# Vertical spinodal decomposition in a thin silicate film: two-mode model

## Statement

Let $c$ be the mole fraction of HfO₂ in a silicate film of thickness $d$, with free energy

$$F=\int\left[f(c)+\kappa|\nabla c|^2\right]dV,\qquad \kappa>0 .$$

The film is uniform at $c_0$, where $f''\equiv f''(c_0)<0$. Its surfaces pass no flux and are neutral: their free energy does not depend on $c$. Then no infinitesimal, purely vertical composition mode grows if

$$d<d_c=\pi\sqrt{\frac{2\kappa}{|f''|}} .$$

A lateral mode, uniform through the thickness, still grows if the film width $L$ exceeds the same length $d_c$. Within the linearised theory, one vertical and one lateral mode give both thresholds, and the cosine expansion below shows that no higher vertical mode grows when $d<d_c$.

## The model

The film occupies $0<z<d$ and $0<x<L$, and is uniform along $y$ over a length $W$. The side walls obey the same conditions as the surfaces. Composition is conserved and follows

$$\partial_t c=M\nabla^2\mu,\qquad \mu=f'(c)-2\kappa\nabla^2c,$$

with constant mobility $M>0$. Neutral boundaries require $\partial_n c=0$, and zero flux requires $\partial_n\mu=0$, where $\partial_n$ is the normal derivative. Take one vertical and one lateral mode:

$$c-c_0=u=A(t)\cos\frac{\pi z}{d}+B(t)\cos\frac{\pi x}{L}.$$

Both cosines meet both boundary conditions and have zero mean, so the amount of HfO₂ is unchanged.

## Solution

**Energy.** The term linear in $u$ vanishes because $u$ has zero mean. To second order,

$$\Delta F=W\int_0^d\!\!\int_0^L\left[\tfrac12 f''u^2+\kappa|\nabla u|^2\right]dx\,dz .$$

Each squared cosine or sine integrates to $Ld/2$, and the cross terms integrate to zero. Hence

$$\Delta F=\frac{WLd}{4}\left(g_AA^2+g_BB^2\right),$$

$$g_A=f''+2\kappa\frac{\pi^2}{d^2},\qquad g_B=f''+2\kappa\frac{\pi^2}{L^2}.$$

**Growth.** Linearising the chemical potential gives $\delta\mu=f''u-2\kappa\nabla^2u$. Each cosine is an eigenfunction of $\nabla^2$, so the amplitudes decouple:

$$\dot A=-M\frac{\pi^2}{d^2}\,g_A A,\qquad \dot B=-M\frac{\pi^2}{L^2}\,g_B B .$$

The vertical mode decays when $g_A>0$, which is $d<d_c$. It is stationary in linear order at $d=d_c$ and grows for $d>d_c$. The lateral mode grows when $g_B<0$, which is $L>d_c$.

## Numbers for a silica-rich model silicate

Take a regular-solution free energy for a model Hf silicate,

$$f=\frac{k_BT}{v}\left[c\ln c+(1-c)\ln(1-c)+\chi c(1-c)\right],$$

$$f''=\frac{k_BT}{v}\left[\frac{1}{c(1-c)}-2\chi\right].$$

The assumed parameters are $\chi=$ 3, a composition-independent volume per formula unit $v=$ 0.045 nm³, and $\kappa=$ 5 × 10⁻¹¹ J/m. The temperature is 1300 K. Setting $f''=0$ gives the silica-rich spinodal boundary

$$c_s=\frac12\left(1-\sqrt{1-\frac{2}{\chi}}\right),$$

which is 0.211 here. For a film with $d=$ 3 nm and $L=$ 30 nm, two compositions inside the spinodal give:

| $c_0$ | $f''$ (J/m³) | $d_c$ (nm) | $g_A$ (J/m³) | $g_B$ (J/m³) |
|---|---|---|---|---|
| 0.22 | −6.88 × 10⁷ | 3.79 | 4.09 × 10⁷ | −6.77 × 10⁷ |
| 0.25 | −2.66 × 10⁸ | 1.93 | −1.56 × 10⁸ | −2.65 × 10⁸ |

At the composition nearer the boundary, $d<d_c$: the vertical mode decays while the lateral mode grows. At the other composition $d>d_c$, and both grow. As $c_0$ approaches $c_s$ from inside the spinodal, $|f''|$ tends to zero and $d_c$ diverges. These values belong to the model with its assumed parameters.

The threshold $d_c$ falls steeply as $c_0$ moves inward from the spinodal boundary, and it crosses the film thickness $d=$ 3 nm between the two compositions of the table. The figure shows $d_c$ against $c_0$ inside the spinodal, with $T=$ 1300 K, $\chi=$ 3, $v=$ 0.045 nm³ and $\kappa=$ 5 × 10⁻¹¹ J/m held fixed. Where the curve lies above the line for $d$, the vertical mode decays; where it lies below, the mode grows.

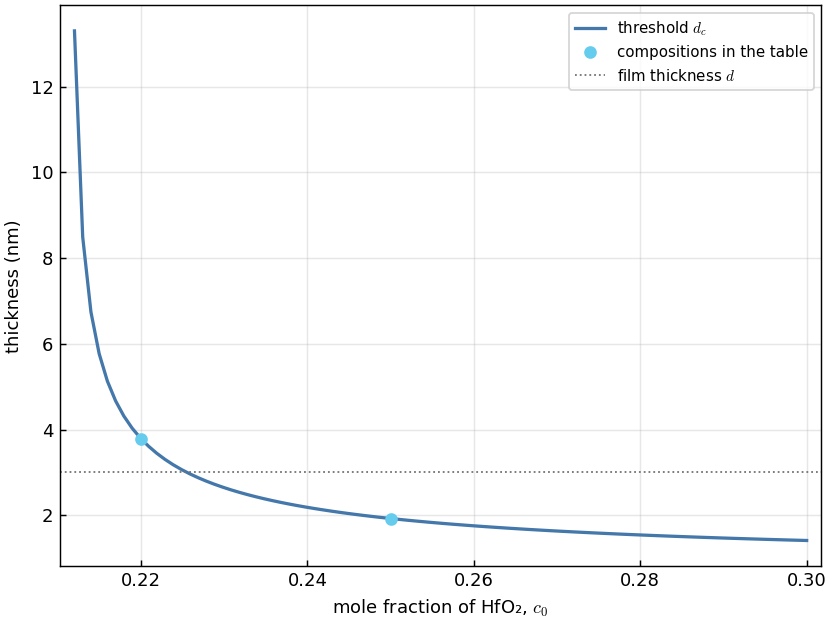

## Comparison with the general statement

A general vertical perturbation that conserves composition has the cosine expansion

$$u(z)=\sum_{n=1}^{\infty}a_n\cos\frac{n\pi z}{d}.$$

The term $n=0$ is absent because the mean is fixed. The same calculation gives

$$\dot a_n=-M q_n^2\left(f''+2\kappa q_n^2\right)a_n,\qquad q_n=\frac{n\pi}{d}.$$

Since $q_n\ge q_1=\pi/d$, the bracket is smallest for $n=1$, where it equals $g_A$. If $g_A>0$, every vertical mode decays. The single vertical mode of the model therefore has the same threshold as the complete set.

Modes that vary in both directions, $\cos(m\pi x/L)\cos(n\pi z/d)$, have

$$q^2=\left(\frac{m\pi}{L}\right)^2+\left(\frac{n\pi}{d}\right)^2 .$$

For $n\ge1$ this is at least $\pi^2/d^2$, so these modes also decay when $d<d_c$. Any growing mode of the linearised theory then has $n=0$, and it requires $L>d_c$.